**Geometric island lengths in a one-dimensional adlayer**

**Model and conventions**

One trough of a reconstructed Cu(110) surface is modelled as a row of equivalent sites for O atoms. The premises are:

1. Each site i is empty (nᵢ = 0) or holds one O atom (nᵢ = 1). The Cu frame of the trough offers the same sites in every configuration.
2. Two O atoms on adjacent sites contribute an energy w. Negative w means attraction, positive w repulsion. Atoms further apart, and atoms in different troughs, do not interact.
3. The adlayer is in equilibrium at temperature T with a reservoir of O atoms at chemical potential μ.
4. The row has M sites, is closed to a ring, and M → ∞. The energy w is finite.

An island is an unbroken run of occupied sites with an empty site at each end. Its length L is its number of atoms. The coverage θ is the mean occupation of a site, with 0 < θ < 1. Let k be the Boltzmann constant and

q = exp(−w/kT).

Attraction gives q > 1 and repulsion gives 0 < q < 1. Let z = ζ exp[(μ − ε)/kT], where ε is the adsorption energy of an isolated atom and ζ its vibrational partition function on the site, taken as independent of the neighbours. A configuration then has the statistical weight

z^(Σnᵢ) q^(Σnᵢnᵢ₊₁).

The aim is the distribution of L and its mean L̄ as a function of θ, w and T.

**Probabilities of strings of sites**

Share the factor z^nᵢ equally between the two bonds that meet at site i. The weight becomes a product over bonds of the elements

A(n,n′) = z^((n+n′)/2) q^(nn′),

that is, A(0,0) = 1, A(0,1) = A(1,0) = √z, A(1,1) = zq. Summing over all configurations of the ring gives the grand partition function Ξ = tr A^M.

For s successive sites with prescribed occupations n₁, …, nₛ, the sum over the other sites gives

P(n₁…nₛ) = A(n₁,n₂)…A(nₛ₋₁,nₛ) [A^(M−s+1)](nₛ,n₁) / tr A^M.  (1)

The eigenvalues of A are the roots of

(λ − 1)(λ − zq) − z = 0.  (2)

The discriminant (1 − zq)² + 4z is positive, so the roots are real and distinct. Their sum 1 + zq is positive, so the larger root, called λ from here on, also has the larger magnitude. At λ = 1 the left side of (2) equals −z < 0. The number 1 therefore lies between the roots, and the larger root satisfies λ > 1.

Let (v₀, v₁) be the normalised eigenvector for λ. Its first row reads v₀ + √z v₁ = λv₀, so

v₁/v₀ = (λ − 1)/√z > 0,  (3)

and both components can be taken positive. As M → ∞ the smaller eigenvalue drops out: A^(M−s+1)/tr A^M tends to λ^(−(s−1)) times the matrix with elements vₙvₙ′. Equation (1) becomes

P(n₁…nₛ) = vₙ₁ A(n₁,n₂)…A(nₛ₋₁,nₛ) vₙₛ / λ^(s−1).  (4)

For a single site this gives θ = v₁² and 1 − θ = v₀².

**The distribution is geometric**

Every island has one left end, which is a pair of sites with occupations 01. The mean number of islands per site is therefore

x = P(01) = v₀√z v₁/λ.  (5)

An island of length L is a string of one empty site, L occupied sites and one empty site. By (4), the mean number of such islands per site is

v₀ √z (zq)^(L−1) √z v₀ / λ^(L+1).

The fraction P_L of islands that have length L is this number divided by x:

P_L = (zq/λ)^(L−1) · √z v₀/(λv₁).

The second row of the eigenvalue equation, √z v₀ + zq v₁ = λv₁, turns the last factor into 1 − zq/λ. With p = zq/λ,

P_L = (1 − p) p^(L−1), L = 1, 2, 3, …  (6)

Since √z v₀/(λv₁) > 0, one has 0 < p < 1. Equation (6) is a geometric distribution for either sign of w. The number p is the probability that the right neighbour of an occupied site is occupied too, because (4) gives P(11) = v₁² zq/λ = θp.

Differentiating the geometric series Σ p^L = 1/(1 − p), summed from L = 0, gives Σ L p^(L−1) = 1/(1 − p)². Hence

L̄ = 1/(1 − p).  (7)

**From the pair probabilities to the coverage**

An occupied site has either an occupied or an empty right neighbour, so P(11) + P(10) = θ. By (4), P(10) = P(01) = x. The same argument for an empty site gives P(00), so

P(11) = θ − x, P(00) = 1 − θ − x.  (8)

With P(11) = θp this yields 1 − p = x/θ, and (7) becomes

L̄ = θ/x.  (9)

This states that the mean length is the number of atoms divided by the number of islands.

The value of x follows from a ratio in which the eigenvector and λ cancel. From (4),

P(11)P(00)/[P(01)P(10)] = (v₁² zq)(v₀²)/(v₀² v₁² z) = q.

Inserting (8),

(θ − x)(1 − θ − x) = q x².  (10)

Expand the left side to θ(1 − θ) − x + x², divide by x² and set y = 1/x:

g(y) = θ(1 − θ)y² − y + 1 − q = 0.  (11)

The roots are y = (1 ± b)/[2θ(1 − θ)], with

b = √[1 − 4θ(1 − θ)(1 − q)].

To select the root, evaluate g at y = 1/θ:

g(1/θ) = (1 − θ)/θ − 1/θ + 1 − q = −q < 0.

The parabola g opens upwards, so its roots are real and 1/θ lies between them. Since P(11) = θp is positive, x < θ and y > 1/θ. The upper root applies for every q > 0:

x = 2θ(1 − θ)/(1 + b).  (12)

Equations (9) and (12) give the result:

**L̄ = (1 + b)/[2(1 − θ)], b = √[1 − 4θ(1 − θ)(1 − exp(−w/kT))].**  (13)

The full distribution is (6) with p = 1 − 1/L̄.

**The activity that sets a given coverage**

Equation (13) uses θ in place of the chemical potential. The two are linked as follows. From (4), P(00) = (1 − θ)/λ, so

λ = (1 − θ)/(1 − θ − x).

With p = (θ − x)/θ and z = pλ/q,

z = (θ − x)(1 − θ)/[qθ(1 − θ − x)].  (14)

Every coverage between 0 and 1 is reached in this way. For a chosen θ, take x from (12). The upper root of (11) exceeds 1/θ, and, since g is unchanged when θ and 1 − θ are exchanged, it also exceeds 1/(1 − θ). Thus θ − x and 1 − θ − x are positive, and z > 0. The expressions for λ and z give

λ − 1 = x/(1 − θ − x), λ − zq = λx/θ.

The product of these two quantities equals z by (10), so λ solves (2). As λ > 1, it is the larger root. Finally, (3) gives v₁²/v₀² = (λ − 1)²/z, which (10) reduces to θ/(1 − θ). The coverage is the chosen one.

**Consequences**

*No interaction.* For w = 0, q = 1 and b = 1, so L̄ = 1/(1 − θ). Islands also form by chance. At fixed θ, b increases with q, so attraction lengthens the mean island beyond this value and repulsion shortens it.

*Half coverage.* At θ = 1/2, b = √q and L̄ = 1 + exp(−w/2kT).

*Strong repulsion.* As w/kT → +∞, q → 0 and b → |1 − 2θ|. For θ ≤ 1/2 this gives L̄ → 1: every atom is isolated. For θ > 1/2 it gives L̄ → θ/(1 − θ), so that each island is separated from the next by a single empty site.

*Average over atoms.* The mean L̄ counts each island once. If instead an atom is picked at random, an island is chosen with a weight proportional to its length. The mean length found in this way is ΣL²P_L/ΣLP_L. Differentiating Σ L p^L = p/(1 − p)² gives Σ L² p^(L−1) = (1 + p)/(1 − p)³, and therefore

L̄ₐ = (1 + p)/(1 − p) = 2L̄ − 1.  (15)

The probability that a randomly picked atom has no neighbour is P₁/L̄ = 1/L̄².

**Numerical illustration: O atoms in a Cu(110) trough**

Take T = 600 K and a coverage θ = 0.25 of the sites in the trough. The pair energy is an assumed model parameter, w = −0.15 eV, which represents attraction. The numbers below are results of this model.

The Boltzmann factor of a pair is q = exp(−w/kT) = 18.2. The root is

b = √[1 − 4θ(1 − θ)(1 − q)] = 3.73,

and (13) gives the mean island length

L̄ = (1 + b)/[2(1 − θ)] = 3.15 atoms.

Without interaction the same coverage would give 1/(1 − θ) = 1.33 atoms.

Compared with non-interacting atoms at the same coverage, attraction with w = −0.15 eV lengthens the mean island, and repulsion of equal strength shortens it. The curves show L̄ from (13) against θ, with T = 600 K held fixed. Under repulsion L̄ stays close to one atom at low coverage and rises markedly only above half coverage.

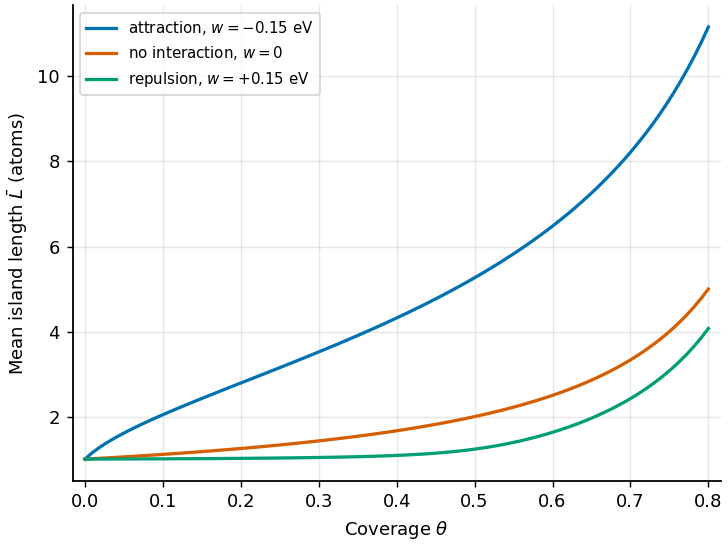

The continuation probability is p = 1 − 1/L̄ = 0.683. The first members of the distribution (6) are:

| L | Fraction of islands P_L |
|---|---|
| 1 | 0.317 |
| 2 | 0.217 |
| 3 | 0.148 |
| 4 | 0.101 |

A fraction p⁴ = 0.217 of the islands has more than four atoms. Single atoms are the most frequent islands, since P_L falls by the factor p with each added atom. They contain a fraction 1/L̄² = 0.101 of the adsorbed O atoms.

The density of islands is x = θ/L̄ = 0.0793 per site. A randomly picked atom belongs to an island of mean length 2L̄ − 1 = 5.30 atoms. The activity that maintains this coverage is, by (14), z = 0.0420.